Energy-spread bound from the relaxation of random electron positions

Problem

An electron beam drifts after acceleration through V₀ = 5 kV, with a uniform current density J = 10 A/cm². Its electrons start with equal velocities but random positions. Electrons that happen to be close push each other apart, so Coulomb energy turns into random motion, which appears in the laboratory as a spread of kinetic energy.

Use the following model.

1. The electrons are classical, nonrelativistic point charges of charge −e and mass m that interact through the Coulomb force.

2. The mean space-charge force is balanced. The balancing field is represented by a rigid, uniform background of charge density +en that travels with the beam. For N electrons at number density n, it fills a region of volume N/n.

3. At the start, every electron is at rest in the frame of the background, called the beam frame. The positions are independent and uniformly distributed over the region. Angle brackets denote averages over these random starts.

4. "Equilibrated" means that the velocities in the beam frame have an isotropic Maxwell distribution, with zero mean and temperature T.

The constants are e = 1.602 × 10⁻¹⁹ C, m = 9.109 × 10⁻³¹ kg, ε₀ = 8.854 × 10⁻¹² C/(V·m) and k_B = 8.617 × 10⁻⁵ eV/K. Write κ = e²/(4πε₀) = 1.440 eV·nm.

(a) Find the density n, the spacing s = (3/(4πn))^(1/3) and the energy E_C = κ/s.

(b) Derive a lower bound on the Coulomb energy per electron that holds for any arrangement of the electrons.

(c) Find the upper bound on the equilibrated temperature.

(d) Find the upper bound on the equilibrated rms energy spread in the laboratory.

(e) Find the current density up to which this bound guarantees an rms spread of at most 1 eV at the same voltage.

Solution

(a) Density and energy scale

The beam energy is E₀ = eV₀ = 5000 eV, and the beam velocity is

v = √(2E₀/m) = 4.19 × 10⁷ m/s.

The current density is J = env, so

n = J/(ev) = (1.00 × 10⁵ A/m²)/(1.60 × 10⁻¹⁹ C × 4.19 × 10⁷ m/s) = 1.49 × 10¹⁶ m⁻³.

The spacing s is the radius of a sphere that contains one electron on average:

s = (3/(4πn))^(1/3) = 2.52 µm,

E_C = κ/s = (1.44 eV·nm)/(2520 nm) = 0.571 meV.

(b) The lowest possible Coulomb energy

Let U be the sum of the electron–electron, electron–background and background–background energies. It contains no self-energy of the point electrons.

To bound U, compare it with an auxiliary system in which each electron is smeared into a uniformly charged ball of radius a, centred on its actual position. The total electrostatic energy W of that system, including the self-energies of the balls, is the integral of ε₀/2 times the squared electric field over all space. Hence W ≥ 0.

By Gauss's law, the potential of a ball at distance r from its centre is −e f(r)/(4πε₀), where

f(r) = (3a² − r²)/(2a³) for r ≤ a, and f(r) = 1/r for r ≥ a.

Inside the ball,

1/r − f(r) = (a − r)²(2a + r)/(2a³r) ≥ 0,

so f(r) ≤ 1/r at every distance. Going from W back to U takes three changes.

First, remove the self-energies. Each ball has

(κ/2) ∫₀ᵃ f(r) (3r²/a³) dr = 3κ/(5a).

Second, restore the point repulsion between electrons. For two balls whose centres are a distance d apart, the interaction is κ times the average of one ball's f over the other ball. Replacing f by 1/r cannot lower this average, and the average of 1/r over the second ball is f(d) ≤ 1/d. Point electrons therefore repel at least as strongly as balls, and this change cannot lower the energy.

Third, restore the point attraction to the background. For a ball that lies wholly inside the background, this lowers the energy by

κn ∫₀ᵃ [1/r − f(r)] 4πr² dr = (2π/5)κna² = 3κa²/(10s³),

where n = 3/(4πs³) was used. If part of the ball lies outside the background, the decrease is smaller, because the integrand is not negative.

Adding the three changes to W ≥ 0 gives

U/N ≥ −κ[3/(5a) + 3a²/(10s³)].

This holds for every radius a, so choose the one that makes the bracket smallest. Its derivative, −3/(5a²) + 3a/(5s³), vanishes at a = s, where the bracket equals 3/(5s) + 3/(10s) = 9/(10s). Therefore

U/N ≥ −(9/10)E_C = −0.514 meV.    (1)

This is the Lieb–Narnhofer bound. As a check on the coefficient, place one electron at the centre of a background sphere of radius s. The attraction contributes −(3/2)κ/s and the background self-energy contributes +(3/5)κ/s. Their sum is −(9/10)κ/s, which meets (1) with equality.

(c) The temperature bound

The energy available for random motion is the starting Coulomb energy minus the final one. Let w be the average of the inverse distance between two points chosen independently and uniformly in the region. At the start, both the electrons and the background are distributed in this way. There are N(N − 1)/2 electron pairs, so the three parts of U have the average sum

⟨U_start⟩ = κw[N(N − 1)/2 − N² + N²/2] = −Nκw/2 ≤ 0.

For a region of fixed shape, w is inversely proportional to its linear size. The starting energy per electron thus tends to zero from below as the region grows.

In the beam frame the background is static, so kinetic plus Coulomb energy is conserved. Let u be an electron's velocity in that frame, and let K = ⟨mu²/2⟩ be the mean kinetic energy per electron. Since K starts at zero, (1) gives at every later time

K = (⟨U_start⟩ − ⟨U⟩)/N ≤ (9/10)E_C.

For the Maxwell distribution of premise 4, K = (3/2)k_BT. Hence

k_BT ≤ (3/5)E_C = 0.343 meV,    (2)

or T ≤ 3.98 K. The rms value of each velocity component, √(k_BT/m), is at most 7760 m/s.

(d) The energy spread in the laboratory

Take z along the beam. Adding the beam velocity to u gives the laboratory kinetic energy

E = (m/2)[(v + u_z)² + u_x² + u_y²] = E₀ + mvu_z + mu²/2.

The two fluctuating terms are uncorrelated, because their product is odd in u_z and the Maxwell distribution is even. The first has the variance

m²v²⟨u_z²⟩ = mv²k_BT = 2E₀k_BT.

The second is a sum of three independent terms, one for each velocity component. A Gaussian component obeys ⟨u_z⁴⟩ = 3⟨u_z²⟩², so each term has the variance (k_BT)²/2. The rms energy spread σ therefore satisfies

σ² = 2E₀k_BT + (3/2)(k_BT)².

The right side increases with T, so inserting (2) gives

σ² ≤ (6/5)E₀E_C [1 + 9E_C/(20E₀)].

Here 9E_C/(20E₀) = 5.1 × 10⁻⁸, which is negligible beside 1. Dropping it leaves

σ ≤ σ_max = √[(6/5) eV₀ · e²/(4πε₀s)].    (3)

With the values from (a),

σ_max = √[(6/5) × 5000 eV × 5.71 × 10⁻⁴ eV] = 1.85 eV.

This is 5400 times the bound on k_BT. The factor comes from the cross term mvu_z, in which the small random velocity is multiplied by the full beam velocity: σ_max equals mv times the velocity bound found in (c).

(e) The current density for a given spread

Substituting 1/s = (4πn/3)^(1/3) and n = J/(ev) into (3) gives

σ_max = √[(6/5)E₀κ] · [4πJ/(3ev)]^(1/6).

Since E₀ ∝ V₀ and v ∝ √V₀, the bound scales as V₀^(5/12) J^(1/6). Halving the current density at fixed voltage lowers it by 11 percent. The bound equals the target of 1 eV at

J* = 10 A/cm² × (1 eV/1.851 eV)⁶ = 0.249 A/cm².

Under premises 1 to 4, the equilibrated rms spread of the 5 kV beam is thus at most 1.85 eV at 10 A/cm². To guarantee at most 1 eV by this bound, the current density must be reduced by a factor of 40, to 0.249 A/cm².

Solving (3) for J* amounts to finding where σ_max crosses the target of 1 eV, as the plot shows for V₀ = 1, 5 and 10 kV with J on a logarithmic axis. A tenfold change in J changes the bound by a factor of only 1.47, which is why the 5 kV curve reaches the target so far below 10 A/cm². At a lower voltage the bound is smaller, and the target is guaranteed up to a higher current density.

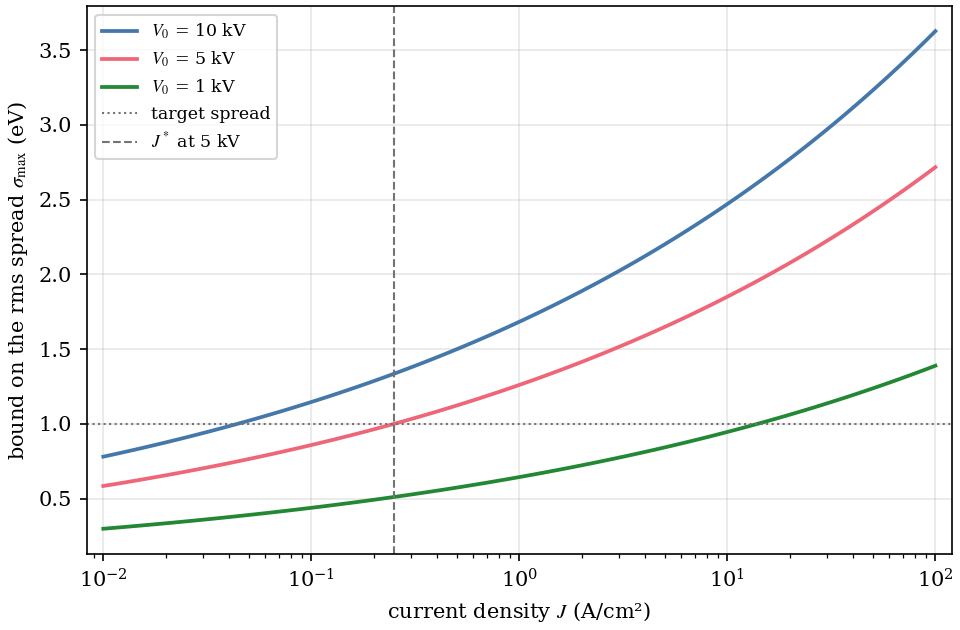

